# Steady hydrogen coverage during atomic-hydrogen cleaning

## Problem

A GaAs(001) wafer is held at $T$ = 670 K for oxide removal. At $t=0$ a beam of hydrogen atoms with constant flux $F$ = 5 × 10¹⁴ cm⁻² s⁻¹ is switched on. Describe an oxide-free patch of the wafer, initially free of hydrogen, by the following model surface. All its parameters are assumed, and the numerical results are those of the model.

- There are $N$ = 6 × 10¹⁴ cm⁻² equivalent sites, each holding at most one H atom. The occupied fraction is the coverage $\theta$.
- Atoms strike the sites at random. An atom striking an empty site sticks with probability $s$ = 0.6.
- An atom striking an occupied site abstracts the adsorbed atom with probability $p$ = 0.2. The pair leaves as H₂ and the site is left empty.
- Atoms that neither stick nor abstract are reflected, and H₂ does not adsorb.
- Each adsorbed atom is lost thermally at the first-order rate $k_d=\nu\exp(-E_d/k_BT)$, with $\nu$ = 10¹³ s⁻¹ and $E_d$ = 1.7 eV.
- The parameters $s$, $p$, $\nu$ and $E_d$ are independent of coverage and temperature, and the patch exchanges no adsorbed hydrogen with the remaining oxide.

Use $k_B$ = 8.617 × 10⁻⁵ eV/K.

**(a)** Derive $\theta(t)$, the steady coverage $\theta_\infty$ and the time constant $\tau$.

**(b)** Evaluate $\theta_\infty$ and $\tau$ at 670 K, and find the thermal share of the hydrogen loss.

**(c)** Find the low-temperature limit of $\theta_\infty$. Tabulate $\theta_\infty$ at 500 K, 600 K and 670 K for the fluxes $F$ and $10F$.

**(d)** At what temperature does the flux $F$ maintain half the limiting coverage? What flux maintains the fraction $f$ = 0.9 of it at 670 K?

## Solution

### (a) Site balance

Per unit area and time, $F(1-\theta)$ atoms strike empty sites and $F\theta$ strike occupied ones. Sticking therefore adds $sF(1-\theta)$ adsorbed atoms, and abstraction removes $pF\theta$. The adsorbed density is $N\theta$, so thermal loss removes a further $k_dN\theta$. The balance, with every term in cm⁻² s⁻¹, is

$$N\frac{d\theta}{dt}=sF(1-\theta)-pF\theta-k_dN\theta=sF-\left[(s+p)F+k_dN\right]\theta .$$

Setting the derivative to zero gives the steady coverage

$$\boxed{\theta_\infty=\frac{s}{s+p+k_dN/F}}$$

Subtracting the steady balance from the time-dependent one gives $d(\theta-\theta_\infty)/dt=-(\theta-\theta_\infty)/\tau$. With $\theta(0)=0$,

$$\theta(t)=\theta_\infty\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{N}{(s+p)F+k_dN}.$$

### (b) Values at the cleaning temperature

The thermal energy is $k_BT$ = 0.05774 eV, so $E_d/k_BT$ = 29.44 and $k_d$ = 1.63 s⁻¹. The dimensionless thermal term is

$k_dN/F$ = (1.63 s⁻¹)(6 × 10¹⁴ cm⁻²)/(5 × 10¹⁴ cm⁻² s⁻¹) = 1.96.

The steady coverage is then

$\theta_\infty$ = 0.6/(0.6 + 0.2 + 1.96) = **0.218**.

With $(s+p)F$ = 4.00 × 10¹⁴ cm⁻² s⁻¹ and $k_dN$ = 9.79 × 10¹⁴ cm⁻² s⁻¹,

$\tau$ = (6 × 10¹⁴ cm⁻²)/(1.38 × 10¹⁵ cm⁻² s⁻¹) = **0.435 s**.

The three steady rates are:

| Process | Expression | Rate (cm⁻² s⁻¹) |
|---|---|---|
| Sticking | $sF(1-\theta_\infty)$ | 2.35 × 10¹⁴ |
| Abstraction | $pF\theta_\infty$ | 2.18 × 10¹³ |
| Thermal loss | $k_dN\theta_\infty$ | 2.13 × 10¹⁴ |

The two losses add up to the sticking rate. The thermal share of the loss is $k_dN/(k_dN+pF)$ = **90.7 %**, so thermal loss is the larger channel.

### (c) Low-temperature limit

As $T$ falls at fixed flux, $k_d\to0$ and the coverage rises to

$$\boxed{\theta_{\rm sat}=\frac{s}{s+p}}$$

Here $\theta_{\rm sat}$ = **0.750**. Sticking and abstraction are both proportional to $F$, so the flux cancels from their balance. Because $p>0$, the saturated layer is incomplete. The flux still sets the time constant, which tends to $N/[(s+p)F]$ = 1.50 s.

To measure the approach to saturation, define

$$x=\frac{k_dN}{(s+p)F},\qquad\text{so that}\qquad \theta_\infty=\frac{\theta_{\rm sat}}{1+x}.$$

The relative shortfall from saturation and the logarithmic sensitivity to flux are then equal:

$$1-\frac{\theta_\infty}{\theta_{\rm sat}}=\frac{\partial\ln\theta_\infty}{\partial\ln F}=\frac{x}{1+x}.$$

"Low temperature" therefore means $x\ll1$, that is, $k_dN\ll(s+p)F$.

| $T$ (K) | $k_d$ (s⁻¹) | $x$ at $F$ | $\theta_\infty$ at $F$ | $\theta_\infty$ at $10F$ |
|---|---|---|---|---|
| 500 | 7.32 × 10⁻⁵ | 1.10 × 10⁻⁴ | 0.750 | 0.750 |
| 600 | 0.0526 | 0.0788 | 0.695 | 0.744 |
| 670 | 1.63 | 2.45 | 0.218 | 0.603 |

At 500 K a tenfold flux changes the coverage by less than one part in $10^3$. At 670 K it raises the coverage by a factor of 2.77.

### (d) Half-saturation temperature and required flux

Half saturation requires $x=1$, or $\nu N\exp(-E_d/k_BT_{1/2})=(s+p)F$. For $\nu N>(s+p)F$ the solution is

$$T_{1/2}=\frac{E_d}{k_B\ln\left[\nu N/((s+p)F)\right]}.$$

The logarithm equals 30.34 and $E_d/k_B$ = 1.973 × 10⁴ K, giving $T_{1/2}$ = **650 K**. The cleaning temperature lies above this value, in agreement with $\theta_\infty<\theta_{\rm sat}/2$ in part (b).

Temperature carries the surface from saturation to an almost empty layer, as the plot of $\theta_\infty$ shows for the fixed fluxes $F$ = 5 × 10¹⁴ cm⁻² s⁻¹ and $10F$. Both curves start on the same plateau, $\theta_{\rm sat}$ = 0.750, and fall as thermal loss takes over. The tenfold flux leaves the plateau unchanged but moves the half-saturation point from 650 K to 704 K.

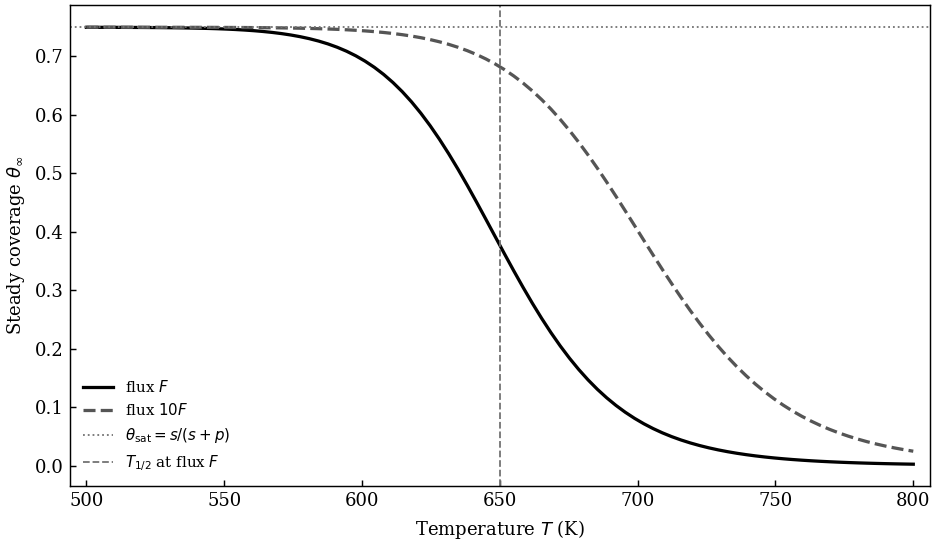

The condition $\theta_\infty=f\theta_{\rm sat}$ requires $x=(1-f)/f$, so the flux must be

$$F_f=\frac{f}{1-f}\,\frac{k_dN}{s+p}.$$

At 670 K,

$F_f$ = 9.0 × (9.79 × 10¹⁴ cm⁻² s⁻¹)/0.80 = **1.10 × 10¹⁶ cm⁻² s⁻¹**.

This is 22.0 times the given flux and maintains a coverage of 0.675.